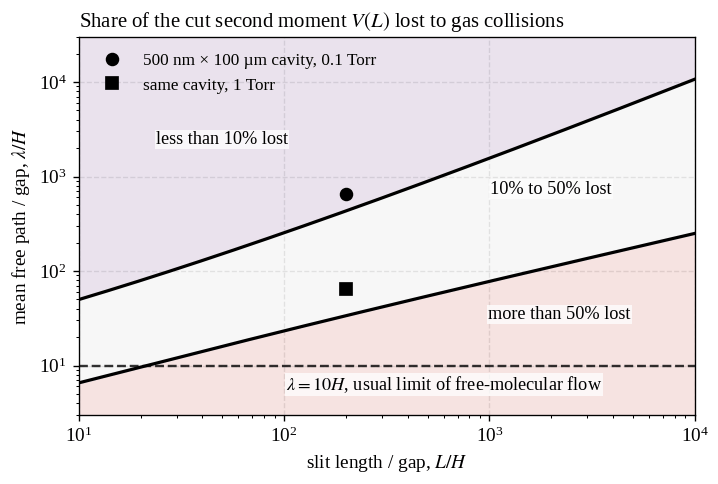

# How much pressure does a narrower slit buy?

Free-molecular flow is usually judged by $\lambda/H$, the mean free path over the gap. Many therefore expect that halving the gap doubles the pressure a slit tolerates. The upper curve lets us test this at fixed slit length $L$.

The curve is calculated for parallel plates that re-emit molecules by the cosine law. $V(L)$ is the mean square displacement along the slit per wall-to-wall flight, counting only displacements up to $L$. On the curve, collisions remove 10% of it.

## Two readings, one exponent

At $L/H=10^2$ the curve stands near $\lambda/H=250$; at $10^3$, near $1600$. The mean slope over this decade is

$$s=\log_{10}\frac{1600}{250}\approx0.81\pm0.06,$$

taking an independent 10% reading error for each height. Hence

$$\frac{\lambda}{H}\propto\left(\frac{L}{H}\right)^{s}\quad\Rightarrow\quad\lambda\propto L^{0.81}H^{0.19\pm0.06}.$$

At fixed temperature, $\lambda\propto1/p$. Halving the gap thus raises the allowed pressure $p$ by a factor $2^{0.19\pm0.06}\approx1.14\pm0.05$, not 2. The required mean free path follows the length far more than the gap.

The circle shows the same thing. Its $\lambda/H$ is about 1.5 times the curve's value. Halve its cavity's gap at constant pressure and both its coordinates double. Mark the new position: the ratio is now about 1.7, not 3, because the curve has risen too.

## Why length takes over

Each decade of flight length well above $H$ contributes equally to $V(L)$, so rare grazing flights as long as the slit still count. Collisions remove these first, which ties $\lambda$ to $L$. The slope stays below one because $V(L)/H^2$ itself grows logarithmically with $L/H$, diluting the share of the longest flights.

Now follow the dashed line across the same decade and note which region it crosses. That is the loss in $V(L)$ accepted by a criterion that ignores length. The loss in transmission through the slit is smaller, since a collision doesn't undo the distance already flown.